## Worked problem: free energy of a ring resonator

**Problem.** A superconducting niobium ring resonator of circumference $L$ = 20 mm is modelled as a lossless transmission line with assumed, frequency- and temperature-independent inductance $\ell$ = 400 nH/m and capacitance $c$ = 160 pF/m per unit length. Only its electromagnetic modes are counted. The total charge and trapped flux are fixed at zero, which removes the uniform mode. Energies are measured from the ground-state energy of a length $L$ of infinite line.

(a) Express the partition function through Dedekind's function

$$\eta(\tau)=q^{1/24}\prod_{n\ge1}(1-q^n),\qquad q=e^{2\pi i\tau},\quad \operatorname{Im}\tau>0 .$$

(b) Derive its transformation under $\tau\to-1/\tau$ and the high-temperature form of the free energy $F$.

(c) Evaluate $F$ at $T_1$ = 20 mK and $T_2$ = 100 mK.

**Solution.**

(a) Waves travel at $v=(\ell c)^{-1/2}$. Periodicity allows two modes, one per direction, at each energy $n\Delta$, with $\Delta=2\pi\hbar v/L$ and $n\ge1$. With a cutoff factor $e^{-\epsilon n\Delta}$, their zero-point energy is

$$\sum_{n\ge1}n\Delta\,e^{-\epsilon n\Delta}=\frac{\Delta}{4\sinh^2(\epsilon\Delta/2)}=\frac{L}{2\pi\hbar v\epsilon^2}-\frac{\Delta}{12}+O(\epsilon^2).$$

The term proportional to $L$ belongs to the infinite line. Subtracting it and letting $\epsilon\to0$ leaves

$$E_0=-\frac{\Delta}{12}=-\frac{\pi\hbar v}{6L}.$$

Define $T_*=\hbar v/(k_BL)$ and $t=T_*/T$. For $\tau=it$ we have $q=e^{-2\pi t}=e^{-\Delta/k_BT}$ and $e^{-E_0/k_BT}=q^{-1/12}$. Each bosonic mode contributes a factor $(1-q^n)^{-1}$, so

$$Z=\eta(it)^{-2},\qquad F=-k_BT\ln Z=E_0-2k_BT\,G(t),\tag{1}$$

where $G(t)=-\sum_{n\ge1}\ln(1-e^{-2\pi nt})$.

(b) Expand the logarithm and insert the Mellin representation of each exponential:

$$G(t)=\sum_{n,m\ge1}\frac{e^{-2\pi nmt}}{m}=\frac1{2\pi i}\int_{2-i\infty}^{2+i\infty}\Lambda(s)\,t^{-s}\,ds,$$

$$\Lambda(s)=(2\pi)^{-s}\,\Gamma(s)\,\zeta(s)\,\zeta(s+1).$$

Riemann's functional equation gives $\Lambda(-s)=\Lambda(s)$. The gamma function makes $\Lambda$ decay exponentially as $|\operatorname{Im}s|\to\infty$, so the contour can be moved to $\operatorname{Re}s=-2$, where the substitution $s\to-s$ turns the integral into $G(1/t)$. The simple poles at $s=1$ and $s=-1$ have residues $\pi/(12t)$ and $-\pi t/12$. At the origin $\Lambda=-1/(2s^2)+O(1)$, giving the residue $\tfrac12\ln t$. Hence

$$G(t)=\frac{\pi}{12t}-\frac{\pi t}{12}+\frac12\ln t+G(1/t).\tag{2}$$

Since $\ln\eta(it)=-\pi t/12-G(t)$, this says $\eta(i/t)=\sqrt t\,\eta(it)$. Analytic continuation to the upper half-plane gives, with the principal root,

$$\eta(-1/\tau)=\sqrt{-i\tau}\;\eta(\tau).$$

Inserting (2) into (1) cancels $E_0$:

$$F=-\frac{\pi L(k_BT)^2}{6\hbar v}+k_BT\ln\frac{Lk_BT}{\hbar v}-2k_BT\,G(1/t).\tag{3}$$

The prefactor $q^{1/24}$ thus yields $E_0$ when evaluated at $\tau=it$ and the extensive $T^2$ term when evaluated at $\tau=i/t$, which explains their common coefficient $\pi/6$. The logarithm comes from $\sqrt{-i\tau}$.

To bound the remainders, use $-\ln(1-q^n)\le q^n/(1-q)$ and sum over $n$:

$$0<G(t)\le\frac{q}{(1-q)^2}=\frac1{4\sinh^2\pi t}.\tag{4}$$

(c) For the model ring, $v$ = 1.25 × 10⁸ m/s, the fundamental frequency is $v/L$ = 6.25 GHz, and $T_*$ = 47.74 mK.

At $T_1$, $t$ = 2.39. Equation (1) gives

$F/k_B\approx E_0/k_B=-\pi T_*/6$ = -25.00 mK,

with an error bound from (4) of $T_1/(2\sinh^2\pi t)$ = 1.2 × 10⁻⁵ mK.

At $T_2$, $t$ = 0.477. Equation (3) gives

$F/k_B\approx-\pi T_2^2/(6T_*)+T_2\ln(T_2/T_*)$ = -109.68 mK + 73.94 mK = -35.74 mK,

with an error bound of $T_2/[2\sinh^2(\pi/t)]$ = 3.8 × 10⁻⁴ mK. At this temperature the finite-size logarithm cancels 67% of the extensive term.

The temperature $T$ is varied in the plot of $F/k_B$, with $L$ = 20 mm and $v$ = 1.25 × 10⁸ m/s held fixed. The full result (1) stays close to $E_0/k_B$ below $T_*$ and follows the first two terms of (3) above it; the two approximations cross at $T_*$ = 47.74 mK, where each is off by only about 0.18 mK. The extensive term alone lies increasingly far below the full result as $T$ rises above $T_*$, because it lacks the finite-size logarithm.

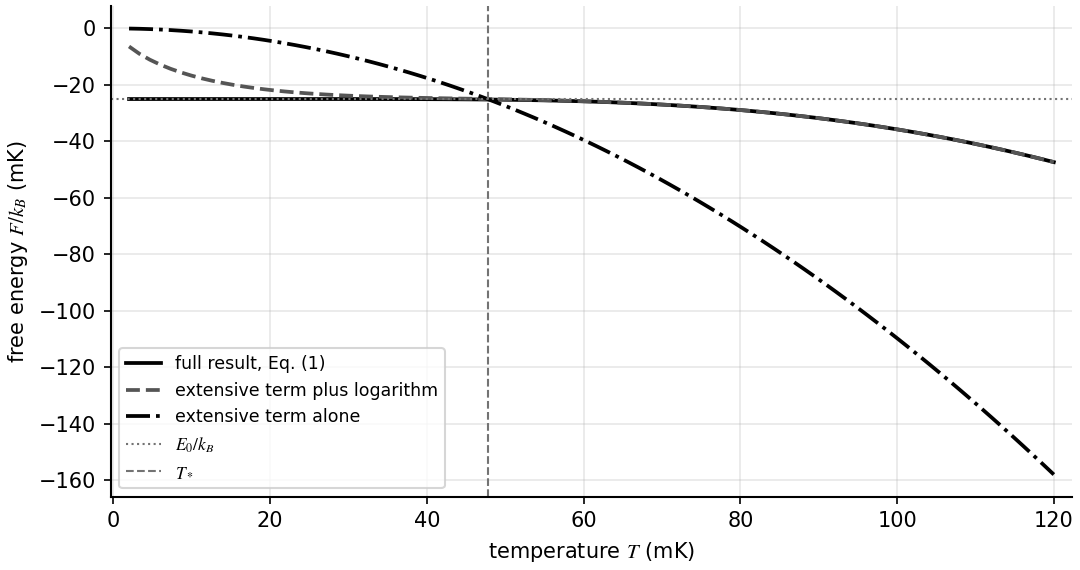

